\section{Double moment matching for the thermal model of a phase-change cell}

\subsection*{Problem}

A Ge--Sb--Te layer stays in one phase while its heater is driven by a small constant power. The model cell is a layer of thickness $L=40$ nm and square cross-section of side $w=40$ nm. A metal heater film of thickness $d_h=5$ nm covers its lower face, and its upper face is held at the temperature of a heat sink. The side walls and the outer face of the heater are adiabatic. The model parameters are assumed and independent of temperature:
\begin{itemize}
\item thermal conductivity of the layer, $\kappa=0.5$ W/(m\,K);
\item heat capacity per volume of the layer, $c_v=1.25$ J/(cm$^3$\,K);
\item heat capacity per volume of the heater, $c_h=2.5$ J/(cm$^3$\,K).
\end{itemize}
The layer is cut into four slices of equal thickness $d=L/4$, with one temperature node at the centre of each. The heater film is isothermal with the first slice. At $t=0$ the whole cell is at the sink temperature, and from then on the heater receives $P=2$ \textmu W.

\begin{enumerate}
\item[(a)] Show that a Galerkin model built from $q$ Krylov vectors reproduces $2q$ moments of the transfer function from heater power to heater temperature.
\item[(b)] Construct the model with $q=2$ and find its time constants.
\item[(c)] Compare its heater temperature rise with that of the four-node model at 0.25, 1 and 4 ns.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The matching property.}
Let $x$ hold the $n$ nodal temperature rises above the sink, $u$ the heater power and $y$ the heater temperature rise. The discrete heat balance is
\begin{equation}
C\dot x+Gx=bu,\qquad y=b^{T}x,
\label{eq:full}
\end{equation}
with $C$ and $G$ symmetric positive definite. For $x(0)=0$ the transfer function and its moments $m_k$ are defined by
\begin{equation}
H(s)=b^{T}(G+sC)^{-1}b=\sum_{k\ge 0}(-1)^k m_k s^k,\qquad
m_k=b^{T}(G^{-1}C)^kG^{-1}b .
\label{eq:moments}
\end{equation}
The series holds for $|s|$ below the smallest eigenvalue of $C^{-1}G$. The sign $(-1)^k$ is kept outside $m_k$.

Define the Krylov vectors by
\begin{equation}
Gx_0=b,\qquad Gx_j=Cx_{j-1}\quad (j\ge 1),
\label{eq:krylov}
\end{equation}
so that $x_j=(G^{-1}C)^jG^{-1}b$. Since $C$ and $G$ are symmetric, $x_i^{T}=b^{T}(G^{-1}C)^iG^{-1}$, and therefore
\begin{equation}
x_i^{T}Gx_j=m_{i+j},\qquad x_i^{T}Cx_j=m_{i+j+1}.
\label{eq:gram}
\end{equation}

Let $x_0,\dots,x_{q-1}$ be linearly independent, and let the columns of $V$ be a basis of their span. Inserting $x\approx Vz$ in \eqref{eq:full} and requiring the residual to be orthogonal to the columns of $V$ gives a model of the same form with
\begin{equation}
\hat C=V^{T}CV,\qquad \hat G=V^{T}GV,\qquad \hat b=V^{T}b .
\end{equation}
Both reduced matrices are symmetric positive definite because $V$ has full column rank. The reduced Krylov vectors obey $\hat Gz_0=\hat b$ and $\hat Gz_j=\hat Cz_{j-1}$.

The next step is to show that $Vz_j=x_j$ for $j\le q-1$. Each such $x_j$ lies in the span, so $x_j=Va_j$ for some $a_j$. For $j=0$,
\begin{equation}
\hat Ga_0=V^{T}Gx_0=V^{T}b=\hat b,
\end{equation}
hence $a_0=z_0$. If $a_{j-1}=z_{j-1}$, then
\begin{equation}
\hat Ga_j=V^{T}Gx_j=V^{T}Cx_{j-1}=\hat Cz_{j-1},
\end{equation}
hence $a_j=z_j$. Applying \eqref{eq:gram} to the reduced model now gives, for $i,j\le q-1$,
\begin{equation}
\hat m_{i+j}=z_i^{T}\hat Gz_j=x_i^{T}Gx_j=m_{i+j},\qquad
\hat m_{i+j+1}=z_i^{T}\hat Cz_j=x_i^{T}Cx_j=m_{i+j+1}.
\end{equation}
The first relation covers the indices $0,\dots,2q-2$, and the second adds $2q-1$ when $i=j=q-1$. Thus
\begin{equation}
\hat m_k=m_k,\qquad k=0,1,\dots,2q-1 .
\label{eq:result}
\end{equation}

The same vectors give the first error beyond this range. From $\hat Gz_q=\hat Cz_{q-1}=V^{T}Cx_{q-1}=V^{T}Gx_q$ it follows that $e=x_q-Vz_q$ satisfies $V^{T}Ge=0$. Expanding $x_q^{T}Gx_q$ with $x_q=Vz_q+e$ then yields
\begin{equation}
m_{2q}-\hat m_{2q}=e^{T}Ge\ge 0 .
\label{eq:defect}
\end{equation}
Equality requires $x_q$ to lie in the span of the earlier vectors.

\paragraph{(b) The reduced cell.}
With $A=w^2$, the conductance between neighbouring nodes and the heat capacity of a slice are
\begin{equation}
g=\frac{\kappa A}{d}=80.0\ \mathrm{nW/K},\qquad
c=c_vAd=20.0\ \mathrm{aJ/K}.
\end{equation}
The last node is half a slice from the sink, so its conductance to the sink is $2g$. The heater adds $\beta c$ to the first node, with $\beta=c_hd_h/(c_vd)=1.00$. Hence $G=gK$ and $C=cM$, where
\begin{equation}
K=\begin{pmatrix}1&-1&0&0\\-1&2&-1&0\\0&-1&2&-1\\0&0&-1&3\end{pmatrix},\quad
M=\begin{pmatrix}1+\beta&0&0&0\\0&1&0&0\\0&0&1&0\\0&0&0&1\end{pmatrix},\quad
b=\begin{pmatrix}1\\0\\0\\0\end{pmatrix}.
\end{equation}
The unit of time is $\tau=c/g=0.250$ ns. Put $s=\sigma/\tau$. Then $H(s)=h(\sigma)/g$ with $h(\sigma)=b^{T}(K+\sigma M)^{-1}b$, and the moments are $m_k=\mu_k\tau^k/g$ with dimensionless $\mu_k$.

From here on $x_j$ denotes the dimensionless vectors, obtained from \eqref{eq:krylov} with $K$ and $M$ in place of $G$ and $C$. Two linear solves give
\begin{equation}
x_0=\begin{pmatrix}3.5\\2.5\\1.5\\0.5\end{pmatrix},\qquad
x_1=\begin{pmatrix}33.25\\26.25\\16.75\\5.75\end{pmatrix}.
\end{equation}
They suffice for four moments: $\mu_0=b^{T}x_0$, $\mu_1=b^{T}x_1$, $\mu_2=x_1^{T}Kx_1$ and $\mu_3=x_1^{T}Mx_1$. With $V=(x_0\ x_1)$, the relations \eqref{eq:gram} turn the reduced matrices into
\begin{equation}
\hat K=\begin{pmatrix}\mu_0&\mu_1\\\mu_1&\mu_2\end{pmatrix},\qquad
\hat M=\begin{pmatrix}\mu_1&\mu_2\\\mu_2&\mu_3\end{pmatrix},\qquad
\hat b=\begin{pmatrix}\mu_0\\\mu_1\end{pmatrix}.
\end{equation}
Inverting the $2\times2$ matrix $\hat K+\sigma\hat M$ gives
\begin{equation}
\hat h(\sigma)=\frac{\mu_0+a_1\sigma}{1+b_1\sigma+b_2\sigma^2},
\label{eq:rational}
\end{equation}
where, with $D=\mu_0\mu_2-\mu_1^2$,
\begin{equation}
b_1=\frac{\mu_0\mu_3-\mu_1\mu_2}{D},\qquad
b_2=\frac{\mu_1\mu_3-\mu_2^2}{D},\qquad
a_1=\mu_0b_1-\mu_1 .
\end{equation}
The values are $b_1=10.786$, $b_2=9.2143$ and $a_1=4.500$. Expanding \eqref{eq:rational} about $\sigma=0$ gives the third column below; the second belongs to the four-node model.

\begin{center}
\begin{tabular}{cccc}
$k$ & $\mu_k$ & $\hat\mu_k$ & $m_k$ in K\,ns$^k$/\textmu W\\ \hline
0 & 3.50 & 3.50 & 43.75\\
1 & 33.25 & 33.25 & 103.9\\
2 & 326.38 & 326.38 & 255.0\\
3 & 3213.81 & 3213.81 & 627.7\\
4 & 31656.34 & 31655.95 & 1546
\end{tabular}
\end{center}

The rows $k=0$ to $3$ agree, as \eqref{eq:result} requires for $q=2$. In the row $k=4$ the reduced value is smaller by 0.393, which equals $e^{T}Ke$ in accordance with \eqref{eq:defect}.

The poles of \eqref{eq:rational} are at $\sigma=-\lambda_{1,2}$, with
\begin{equation}
\lambda_{1,2}=\frac{b_1\mp\sqrt{b_1^2-4b_2}}{2b_2}.
\end{equation}
They are also the eigenvalues of $\hat Kv=\lambda\hat Mv$, so they are real and positive. The two time constants are
\begin{equation}
\frac{\tau}{\lambda_1}=2.463\ \mathrm{ns},\qquad
\frac{\tau}{\lambda_2}=0.2339\ \mathrm{ns}.
\end{equation}
The longest time constant of the four-node model is 2.463 ns.

\paragraph{(c) Step response.}
Partial fractions of \eqref{eq:rational} give $\hat h(\sigma)=r_1/(\sigma+\lambda_1)+r_2/(\sigma+\lambda_2)$ with
\begin{equation}
r_1=\frac{\mu_0-a_1\lambda_1}{b_2(\lambda_2-\lambda_1)}=0.3414,\qquad
r_2=\frac{a_1\lambda_2-\mu_0}{b_2(\lambda_2-\lambda_1)}=0.1470.
\end{equation}
A constant power $P$ from $t=0$ has the Laplace transform $P/s$, so the heater temperature rise is
\begin{equation}
\hat y(t)=\frac{P}{g}\sum_{i=1}^{2}\frac{r_i}{\lambda_i}\left(1-e^{-\lambda_it/\tau}\right).
\label{eq:step}
\end{equation}
The four-node model gives
\begin{equation}
y(t)=\frac{P}{g}\,b^{T}\left[I-\exp\!\left(-M^{-1}K\,t/\tau\right)\right]x_0 .
\end{equation}

\begin{center}
\begin{tabular}{cccc}
$t$ in ns & $\hat y$ in K & $y$ in K & $\hat y-y$ in mK\\ \hline
0.25 & 10.373 & 10.384 & $-12$\\
1 & 31.445 & 31.438 & $6.9$\\
4 & 70.936 & 70.936 & $-0.43$
\end{tabular}
\end{center}

Both models approach the same steady rise, $Pm_0=87.50$ K, because $m_0$ is matched. The higher moments fix time integrals of the approach to this value. The Laplace transform of $y(\infty)-y(t)$ is
\begin{equation}
P\,\frac{m_0-H(s)}{s}=P\sum_{k\ge0}(-1)^km_{k+1}s^k .
\end{equation}
Comparison with the expansion of $e^{-st}$ under the transform integral gives
\begin{equation}
\int_0^\infty t^k\,[y(\infty)-y(t)]\,dt=k!\,P\,m_{k+1}.
\end{equation}
For $q=2$ the two models therefore share these integrals for $k=0,1,2$, and the error $\delta=\hat y-y$ obeys
\begin{equation}
\int_0^\infty t^k\delta(t)\,dt=0,\qquad k=0,1,2 .
\end{equation}
The error is not identically zero, since $\hat m_4\ne m_4$. If it changed sign at most twice, a polynomial of degree at most two with the same sign changes would make the integral of its product with $\delta$ nonzero, which contradicts these three conditions. The reduced temperature curve thus crosses that of the four-node model at least three times for $t>0$.

Three sign changes are visible in the error $\delta(t)$ of the $q=2$ model when it is divided by the remaining rise $y(\infty)-y(t)$ of the four-node model, plotted here against time for $L=40$ nm and $d_h=5$ nm. The remaining rise is positive, so the division keeps the crossings in place and makes the late ones visible. The last crossing comes after 4 ns, the latest time in the table.

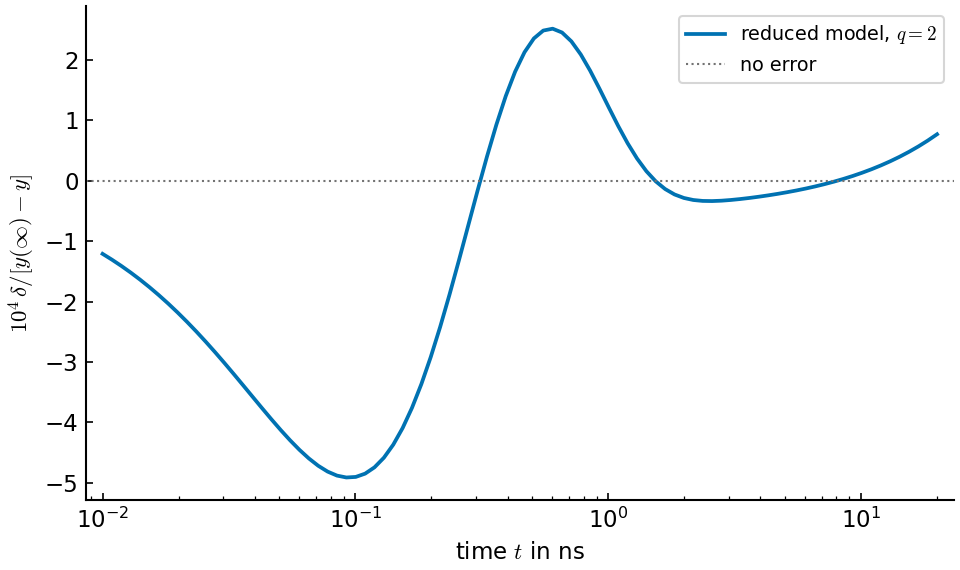

Matching at $s=0$ does not fix the initial heating rate. In the four-node model this rate is $P/[(1+\beta)c]=50.00$ K/ns, while \eqref{eq:step} gives $P(r_1+r_2)/c=48.84$ K/ns.